\section*{Question: which slope gives the well depth of CH$_4$ on MgO(100)?}

I am testing an evaluation of adsorption isotherms on a model whose answer is known beforehand. The model stands for CH$_4$ on MgO(100) near 130 K.

\begin{itemize}
\item The surface has identical sites. Each holds at most one molecule, and molecules on different sites do not interact.
\item The potential well of a site has an assumed depth $E=130$ meV. The assumed vibrational quanta are $\hbar\omega_\parallel=4$ meV for each of the two modes along the surface and $\hbar\omega_\perp=8$ meV for the mode normal to it. All three modes are treated as classical and harmonic.
\item The gas is ideal, with molecules of mass $m=16.04$ amu. Rotation and internal vibration are the same in the gas and on the surface.
\item The bulk condensed phase has an assumed saturation pressure $p_0=400$ kPa at 130 K and an assumed enthalpy of vaporisation $L=90$ meV per molecule, constant over the temperature range.
\end{itemize}

I have isotherms at 125 K, 130 K and 135 K. From them I want the isosteric heat, the heat that a calorimeter would record, and $E$. Should I take the slope of $\ln p$ against $1/T$ at equal $p/p_0$ or at equal coverage? And how are the three energies related?

\section*{Answer}

Take the slope at equal coverage. At equal $p/p_0$ it returns the enthalpy of vaporisation of the bulk phase, whatever the surface is. Below, the wrong route is carried through on your model, then mended.

\textbf{Conventions.} Energies are per molecule, and heats are positive when released on adsorption. $E>0$ is measured from the potential minimum to a molecule at rest far from the surface. I write $\beta=1/(kT)$, $\theta$ for the occupied fraction of sites and $x=p/p_0(T)$. The solid is inert: its energy and its number of sites stay fixed. The volume of the layer is set to zero.

\subsection*{The isotherms of the model}

Let $z_{\rm int}$ be the internal partition function. A gas molecule has the thermal wavelength $\Lambda=\hbar\sqrt{2\pi\beta/m}$, and the ideal gas obeys $e^{\beta\mu}=\beta p\Lambda^3/z_{\rm int}$. A classical oscillator contributes $1/(\beta\hbar\omega)$, so an occupied site has the partition function
\begin{equation}
z=z_{\rm int}\,\frac{e^{\beta E}}{(\beta\hbar\omega_\parallel)^2\,\beta\hbar\omega_\perp}.
\end{equation}
A site is either empty or singly occupied, hence $\theta/(1-\theta)=z\,e^{\beta\mu}$. Solving for the pressure gives
\begin{equation}
p=\frac{\theta}{1-\theta}\left(\frac{m}{2\pi}\right)^{3/2}\omega_\parallel^2\,\omega_\perp\,\beta^{1/2}e^{-\beta E}.
\label{iso}
\end{equation}
Both $z_{\rm int}$ and $\hbar$ have cancelled. For the bulk phase, the Clausius--Clapeyron relation with an ideal vapour, a neglected condensed volume and constant $L$ gives
\begin{equation}
p_0(T)=p_0(T_0)\,e^{-L(\beta-\beta_0)},\qquad T_0=130\ \mathrm{K}.
\label{sat}
\end{equation}

The table holds two sets of readings. The first follows $x=0.05$. The second follows the coverage which that $x$ produces at 130 K, namely $\theta=0.428$.

\begin{tabular}{cccc}
$T$ (K) & $p$ at fixed $x$ (kPa) & $\theta$ at fixed $x$ & $p$ at fixed $\theta$ (kPa)\\
\hline
125 & 14.5 & 0.459 & 12.8\\
130 & 20 & 0.428 & 20\\
135 & 26.9 & 0.401 & 30.2
\end{tabular}

\subsection*{Wrong attempt (its first equation is false)}

The isosteric heat is taken from the slope of $\ln p$ along the readings at fixed pressure ratio:
\begin{equation}
q_{\rm st}=-\left(\frac{\partial\ln p}{\partial\beta}\right)_{x}\qquad\text{(wrong)}.
\label{wrong}
\end{equation}
With the second column of the table, and with indices 1 and 2 for 125 K and 135 K,
\begin{equation}
q_{\rm st}=\frac{\ln(p_2/p_1)}{\beta_1-\beta_2}=90\ \mathrm{meV}\qquad\text{(wrong)}.
\end{equation}
The relations for a localised layer, $q_{\rm diff}=q_{\rm st}-kT$ and $E=q_{\rm st}+kT/2$, are then applied at 130 K. They give a calorimetric heat of 78.8 meV and a well depth of 95.6 meV. Both values are wrong, although these two relations are sound and are derived below.

\subsection*{The symptom}

The model was built with $E=130$ meV, and the attempt returns 95.6 meV. The supposed isosteric heat also coincides with $L$. This follows from the definition of $x$: since $\ln p=\ln x+\ln p_0(T)$, equation \eqref{sat} gives
\begin{equation}
-\left(\frac{\partial\ln p}{\partial\beta}\right)_{x}=-\frac{d\ln p_0}{d\beta}=L
\label{symptom}
\end{equation}
for each value of $x$. Neither $E$ nor the vibrational frequencies enter. If you double the well depth in the model and repeat the evaluation, the slope stays where it was. A slope that does not respond to the well cannot measure its depth.

The third column of the table shows the same fault from another side: the coverage falls from 0.459 to 0.401 along readings that were meant to describe one state of the layer.

\subsection*{The faulty line}

The faulty line is \eqref{wrong}. The subscript must be $\theta$. To see what the wrong subscript does, regard $\ln p$ as a function of $\beta$ and $\theta$ and differentiate along a path of fixed $x$:
\begin{equation}
-\left(\frac{\partial\ln p}{\partial\beta}\right)_{x}
=-\left(\frac{\partial\ln p}{\partial\beta}\right)_{\theta}
-\left(\frac{\partial\ln p}{\partial\theta}\right)_{\beta}
\left(\frac{\partial\theta}{\partial\beta}\right)_{x}.
\label{chain}
\end{equation}
The last term is the contribution of the changing coverage. For the isotherm \eqref{iso}, its two factors are
\begin{equation}
\left(\frac{\partial\ln p}{\partial\theta}\right)_{\beta}=\frac{1}{\theta(1-\theta)},\qquad
\left(\frac{\partial\theta}{\partial\beta}\right)_{x}=\theta(1-\theta)\,(q_{\rm st}-L),
\end{equation}
where $q_{\rm st}$ now denotes the slope at fixed $\theta$. Their product is $q_{\rm st}-L$. Subtracting it from $q_{\rm st}$ leaves $L$, in agreement with \eqref{symptom}.

\subsection*{The mended derivation}

\textbf{Step 1: from the slope to an enthalpy difference.} Let the layer contain $N$ molecules on area $A$ and have Helmholtz energy $F_a$ and energy $U_a$. From $U_a=\partial(\beta F_a)/\partial\beta$ and $\mu_a=\partial F_a/\partial N$ it follows that
\begin{equation}
\left(\frac{\partial(\beta\mu_a)}{\partial\beta}\right)_{N,A}=\left(\frac{\partial U_a}{\partial N}\right)_{T,A}\equiv\bar u_a .
\end{equation}
For the ideal gas with enthalpy $h_g$ per molecule,
\begin{equation}
d(\beta\mu_g)=h_g\,d\beta+d\ln p .
\end{equation}
Along the equilibrium line $\mu_a=\mu_g$. With $N$ and $A$ fixed, and therefore $\theta$ fixed, the two changes are equal: $\bar u_a\,d\beta=h_g\,d\beta+d\ln p$. Hence
\begin{equation}
q_{\rm st}\equiv-\left(\frac{\partial\ln p}{\partial\beta}\right)_{\theta}=h_g-\bar u_a .
\label{qst}
\end{equation}
Fixed coverage is what removes the term $(\partial\mu_a/\partial N)\,dN$ from this balance.

\textbf{Step 2: the calorimetric heat.} Take a rigid, closed cell that contains gas and solid and is held at $T$. When $dN$ molecules pass from the gas to the layer, no work is done on the cell. The heat given off equals the loss of energy, $(u_g-\bar u_a)\,dN$, where $u_g$ is the gas energy per molecule. The differential heat is therefore $q_{\rm diff}=u_g-\bar u_a$. For the ideal gas $h_g=u_g+kT$, so
\begin{equation}
q_{\rm st}=q_{\rm diff}+kT .
\label{cal}
\end{equation}

\textbf{Step 3: the well depth of a localised layer.} The internal energy $u_{\rm int}$ is the same on both sides and cancels. The gas has three translational degrees of freedom, so $u_g=\tfrac32kT+u_{\rm int}$. An adsorbed molecule has three classical oscillators with energy $kT$ each, so $\bar u_a=3kT-E+u_{\rm int}$. Thus
\begin{equation}
q_{\rm diff}=E-\tfrac32kT,\qquad q_{\rm st}=E-\tfrac12kT\qquad\text{(localised)}.
\label{loc}
\end{equation}
Direct differentiation of \eqref{iso} at fixed $\theta$ gives the same $q_{\rm st}$: the factor $\beta^{1/2}$ supplies $-kT/2$ and the exponential supplies $E$.

\textbf{Step 4: a dilute mobile layer.} Suppose instead that the potential is flat along the surface, with well depth $E$, and that the molecules do not interact. Two translations contribute $kT$ together and the normal vibration contributes another $kT$, so $\bar u_a=2kT-E+u_{\rm int}$ and
\begin{equation}
q_{\rm diff}=E-\tfrac12kT,\qquad q_{\rm st}=E+\tfrac12kT\qquad\text{(mobile, dilute)}.
\label{mob}
\end{equation}
The isotherm confirms it. With $n=N/A$, equality of the chemical potentials gives
\begin{equation}
p=n\,\omega_\perp\sqrt{\frac{m}{2\pi\beta}}\;e^{-\beta E},
\end{equation}
and its slope at fixed $n$ is the $q_{\rm st}$ of \eqref{mob}. For one and the same $q_{\rm st}$, the localised reading therefore assigns a well deeper by $kT$, which is 11.2 meV at 130 K.

\textbf{Step 5: the numbers.} The last column of the table gives
\begin{equation}
q_{\rm st}=\frac{\ln(p_2/p_1)}{\beta_1-\beta_2}=124.4\ \mathrm{meV}.
\end{equation}
This is a slope over a finite interval. Integrating $q_{\rm st}=E-1/(2\beta)$ over that interval shows how to recover the well depth from it:
\begin{equation}
E=\frac{\ln(p_2/p_1)}{\beta_1-\beta_2}+\frac{\ln(T_2/T_1)}{2(\beta_1-\beta_2)}=130.0\ \mathrm{meV},
\end{equation}
which is the depth put into the model.

The well depth $E$ is varied in the plot, which shows the slopes from the readings at 125 K and 135 K, with $L=90$ meV and $x=0.05$ held fixed. The slope at fixed $\theta$ rises one for one with $E$, while the slope at fixed $x$ stays at $L$. The two agree only where the lines cross, near $E=95.6$ meV.

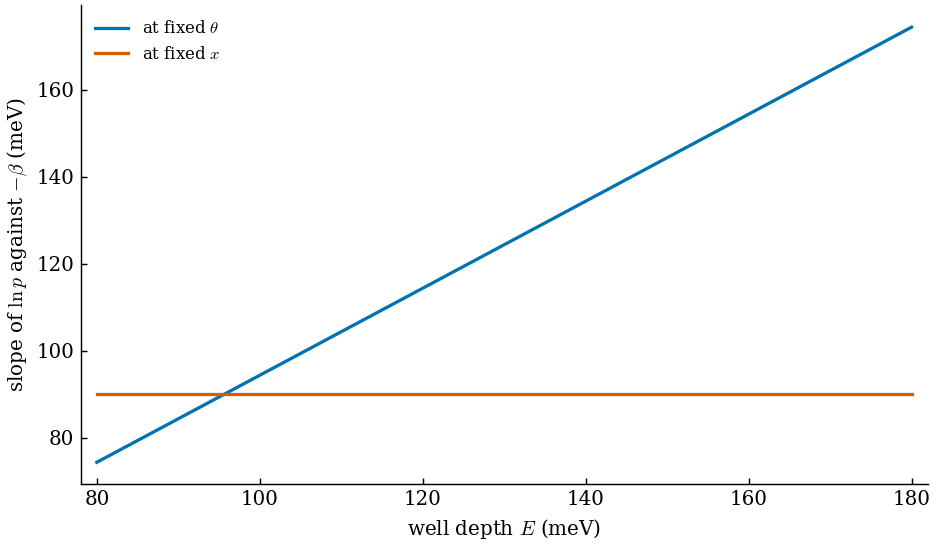

If your data are already stored as pressure ratios, they can still be used. Interpolate them to equal coverage and add back the bulk term:
\begin{equation}
q_{\rm st}=L-\left(\frac{\partial\ln x}{\partial\beta}\right)_{\theta}.
\end{equation}

\subsection*{Size of the error}

At 130 K, equations \eqref{cal} and \eqref{loc} give the right-hand column:

\begin{tabular}{lcc}
Quantity & Wrong (meV) & Mended (meV)\\
\hline
$q_{\rm st}$ & 90 & 124\\
$q_{\rm diff}$ & 78.8 & 113\\
$E$ & 95.6 & 130
\end{tabular}

All three entries are too low by the same amount,
\begin{equation}
E-\tfrac12kT-L=34.4\ \mathrm{meV},
\end{equation}
because the later steps merely add or subtract multiples of $kT$. Relative to the mended isosteric heat this is 27.7\,\%. For a mobile layer with the same $E$ the slip again returns $L$, and the shortfall grows by $kT$ to 45.6 meV.

The error carries over to predicted pressures. Start from the layer with $\theta=0.428$ at 125 K and ask which pressure keeps that coverage at 135 K. The wrong heat predicts 23.8 kPa, while the isotherm requires 30.2 kPa. At the wrongly predicted pressure the coverage would be 0.372.

These numbers belong to the model with its assumed well depth, vibrational quanta and bulk data. The relations \eqref{qst} and \eqref{cal} rest on an ideal gas, an inert solid and a layer of zero volume. Equations \eqref{loc} and \eqref{mob} add classical external modes, unchanged internal modes and the absence of lateral interaction.